\section*{Gap states of a two-dimensional semiconductor weakly hybridised with a metal}

A metal laid on a two-dimensional semiconductor can give the states of the semiconductor's band a finite width. The Lorentzian tails of these broadened levels reach below the band edge and form a continuous density of states in the gap. This density is derived here for a single band, first for a finite band width and then for a wide band.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The layer has one band with energies $\varepsilon_{\mathbf k}$ between $E_c$ and $E_c+W$. Its density of states $D_2$, per area and energy and for both spins together, is constant in this interval and zero outside it.
\item Layer and metal share the same in-plane period, so the in-plane wavevector $\mathbf k$ is conserved. Spin is conserved too. The orbitals of the layer are orthogonal to those of the metal, and electrons are independent.
\item At each $\mathbf k$ the layer state couples with amplitude $t$ to one normalised interface orbital of the metal. If $u_{\mathbf kq}$ is the amplitude of this orbital in the metal eigenstate $q$ of energy $E_{\mathbf kq}$, the coupling to that eigenstate is $t_{\mathbf kq}=t\,u_{\mathbf kq}$.
\item The metal is semi-infinite, so that its levels at fixed $\mathbf k$ form a continuum. The density of states of the interface orbital, per spin,
\begin{equation}
\rho_m(E)=\sum_q |u_{\mathbf kq}|^2\,\delta(E-E_{\mathbf kq}),
\label{eq:rho}
\end{equation}
is the same function for every $\mathbf k$ and both spins, and is positive at the energy considered. The amplitude $t$ is also independent of $\mathbf k$ and spin.
\end{enumerate}

The density sought, $D(E)$, is the density of states projected on the layer's band, per area and energy and for both spins.

\subsection*{Width of one level}

Let $G_{\mathbf k}(z)$ be the diagonal element of the resolvent $(z-H)^{-1}$ in the layer state $\mathbf k$, and $G_{q\mathbf k}(z)$ its element between the metal state $q$ and that layer state. The identity $(z-H)(z-H)^{-1}=1$ gives two equations:
\begin{equation}
(z-\varepsilon_{\mathbf k})\,G_{\mathbf k}-\sum_q t_{\mathbf kq}\,G_{q\mathbf k}=1,
\qquad
(z-E_{\mathbf kq})\,G_{q\mathbf k}-t_{\mathbf kq}^{*}\,G_{\mathbf k}=0 .
\label{eq:eom}
\end{equation}
The second is solved for $G_{q\mathbf k}$ and inserted in the first:
\begin{equation}
G_{\mathbf k}(z)=\frac{1}{z-\varepsilon_{\mathbf k}-\Sigma(z)},
\qquad
\Sigma(z)=\sum_q\frac{|t_{\mathbf kq}|^2}{z-E_{\mathbf kq}} .
\label{eq:green}
\end{equation}
For $z=E+i0^+$ the relation $1/(x+i0^+)=\mathcal P(1/x)-i\pi\delta(x)$ separates the self-energy into real and imaginary parts. With Eq.~\eqref{eq:rho},
\begin{equation}
\Sigma(E+i0^+)=\Lambda(E)-\frac{i\Gamma(E)}{2},
\qquad
\Gamma(E)=2\pi|t|^2\rho_m(E),
\label{eq:gamma}
\end{equation}
\begin{equation}
\Lambda(E)=|t|^2\,\mathcal P\!\int\frac{\rho_m(E')}{E-E'}\,dE' .
\label{eq:lambda}
\end{equation}
Both parts are independent of $\mathbf k$ by premise 4. The spectral function of the layer state is therefore
\begin{equation}
A_{\mathbf k}(E)=-\frac1\pi\,\mathrm{Im}\,G_{\mathbf k}(E+i0^+)
=\frac{1}{\pi}\,\frac{\Gamma/2}{(E-\varepsilon_{\mathbf k}-\Lambda)^2+(\Gamma/2)^2}.
\label{eq:spectral}
\end{equation}
Here $\Gamma$ is the full width at half maximum when $\Gamma$ and $\Lambda$ do not vary with energy across the line. The next step does not need that condition, because it uses both functions at a single energy $E$.

\subsection*{Sum over the band}

The sum over $\mathbf k$ and spin, divided by the area, becomes an integral over $\varepsilon$ with weight $D_2$. Let the depth below the shifted band edge be
\begin{equation}
\Delta=E_c+\Lambda(E)-E>0 .
\label{eq:depth}
\end{equation}
The substitution $x=\varepsilon+\Lambda(E)-E$ maps the band onto the interval from $\Delta$ to $\Delta+W$, and
\begin{equation}
D_W=\frac{D_2}{\pi}\int_{\Delta}^{\Delta+W}\frac{\Gamma/2}{x^2+(\Gamma/2)^2}\,dx
=\frac{D_2}{\pi}\left[\arctan\frac{2(\Delta+W)}{\Gamma}-\arctan\frac{2\Delta}{\Gamma}\right].
\label{eq:finite}
\end{equation}
In the limit $W\to\infty$ at fixed $D_2$, $\Delta$ and $\Gamma$, the first arctangent tends to $\pi/2$. The wide-band result is
\begin{equation}
D=D_2\left[\frac12-\frac1\pi\arctan\frac{2\Delta}{\Gamma}\right]
=\frac{D_2}{\pi}\arctan\frac{\Gamma}{2\Delta},
\label{eq:main}
\end{equation}
where the second form follows from $\arctan u+\arctan(1/u)=\pi/2$ for $u>0$.

The part removed by a finite width is the difference of Eqs.~\eqref{eq:main} and \eqref{eq:finite},
\begin{equation}
D-D_W=\frac{D_2}{\pi}\arctan\frac{\Gamma}{2(\Delta+W)} .
\label{eq:missing}
\end{equation}
Divided by $D$, it tends to $\Delta/(\Delta+W)$ as $\Gamma/\Delta\to0$. In this limit a band counts as wide when $W\gg\Delta$.

\subsection*{Weak hybridisation}

For $s>0$ the inequalities $1-s^2<1/(1+s^2)<1$ hold, since $(1-s^2)(1+s^2)=1-s^4<1$. Integration from $0$ to $y$ gives $y-y^3/3<\arctan y<y$. With $y=\Gamma/(2\Delta)$,
\begin{equation}
1-\frac{\Gamma^2}{12\Delta^2}<\frac{D}{D_2\Gamma/(2\pi\Delta)}<1 .
\label{eq:bounds}
\end{equation}
Hence, for $\Gamma\ll\Delta$,
\begin{equation}
D\simeq\frac{D_2\,\Gamma}{2\pi\Delta}=\frac{D_2\,|t|^2\rho_m}{\Delta}.
\label{eq:tail}
\end{equation}

Perturbation theory gives the same expression from the metal's side. To first order in $t$, a metal state of energy $E$ acquires the amplitude $t_{\mathbf kq}/(E-\varepsilon_{\mathbf k})$ in the layer state $\mathbf k$. The squared amplitudes, summed over the metal states at energy $E$ and over the band, give
\begin{equation}
|t|^2\rho_m\,D_2\int_{\Delta}^{\infty}\frac{dx}{x^2}=\frac{D_2\,|t|^2\rho_m}{\Delta},
\label{eq:pert}
\end{equation}
with the shift $\Lambda$, which is of second order in $t$, left out of $\Delta$. The gap states are thus metal states with a small weight in the layer.

\subsection*{Dependence on the metal}

Consider two metals with the same $t$, compared at the same $\Delta$, with interface densities $\rho_m$ and $\lambda\rho_m$, where $0<\lambda<1$. Equation~\eqref{eq:main} gives the ratio of their gap-state densities,
\begin{equation}
\frac{D(\lambda\rho_m)}{D(\rho_m)}=\frac{\arctan(\lambda y)}{\arctan y}>\lambda,
\qquad y=\frac{\pi|t|^2\rho_m}{\Delta}.
\label{eq:ratio}
\end{equation}
The inequality holds because the arctangent is strictly concave for positive argument and vanishes at zero. The ratio tends to $\lambda$ for $y\to0$. A semimetal with small $\rho_m$ therefore suppresses the gap states in proportion to $\rho_m$ when $\Gamma\ll\Delta$ for both metals. At the shifted edge itself the proportionality is lost: for $\Delta\to0^+$ at fixed $\Gamma>0$, Eq.~\eqref{eq:main} gives $D\to D_2/2$ for either metal.

\subsection*{Illustration: a MoS$_2$ layer under nickel}

The model layer takes its in-plane lattice constant from 2H MoS$_2$, $a=3.16$~\AA{} at 300~K (compiled value, arXiv:1605.07067). The area of the hexagonal cell is $\sqrt3a^2/2=0.0865$~nm$^2$. The band is assumed to hold two states per cell, one for each spin, and to have the assumed width $W=5$~eV. Its density of states follows by counting:
\begin{equation}
D_2=\frac{2}{(\sqrt3a^2/2)\,W}=4.63\ \mathrm{eV^{-1}\,nm^{-2}} .
\label{eq:count}
\end{equation}

For the nickel contact, a high d-band density at the interface orbital is represented by the assumed value $\rho_m=1$~eV$^{-1}$, equal for both spins. The coupling is assumed to be $t=0.1$~eV. Equation~\eqref{eq:gamma} then gives $\Gamma=62.8$~meV. At a depth $\Delta=0.5$~eV the ratio $\Gamma/\Delta$ is $0.126$, and Eq.~\eqref{eq:main} yields
\begin{equation}
D=0.0924\ \mathrm{eV^{-1}\,nm^{-2}} .
\label{eq:number}
\end{equation}
The finite-band expression, Eq.~\eqref{eq:finite}, gives $0.0840$~eV$^{-1}$\,nm$^{-2}$, which is lower by $9.10$~\%.

A model semimetal with the same $t$ and $\Delta$ and an assumed $\rho_m=0.05$~eV$^{-1}$ has $\Gamma=3.14$~meV. Its wide-band gap-state density is $0.00463$~eV$^{-1}$\,nm$^{-2}$. The ratio to the nickel model is $0.05007$, slightly above the ratio $0.050$ of the interface densities, as Eq.~\eqref{eq:ratio} requires. These densities are results of the model with its assumed band width, coupling and interface densities.

The gap-state density $D$ of Eq.~\eqref{eq:main} is plotted against the depth $\Delta$ for both models, together with the weak-hybridisation form of Eq.~\eqref{eq:tail}; $t=0.1$~eV, $D_2=4.63$~eV$^{-1}$\,nm$^{-2}$ and the interface densities $\rho_m=1$ and $0.05$~eV$^{-1}$ are held fixed. Deep in the gap both densities fall as $1/\Delta$ and stay apart by nearly the ratio of the interface densities. Towards the shifted edge they leave the weak-hybridisation lines and approach the common value $D_2/2$, the semimetal model at a much smaller depth than the nickel model.

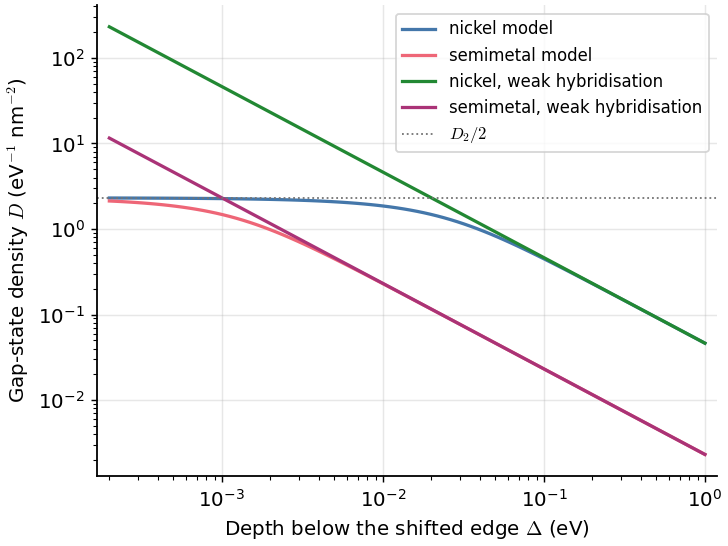

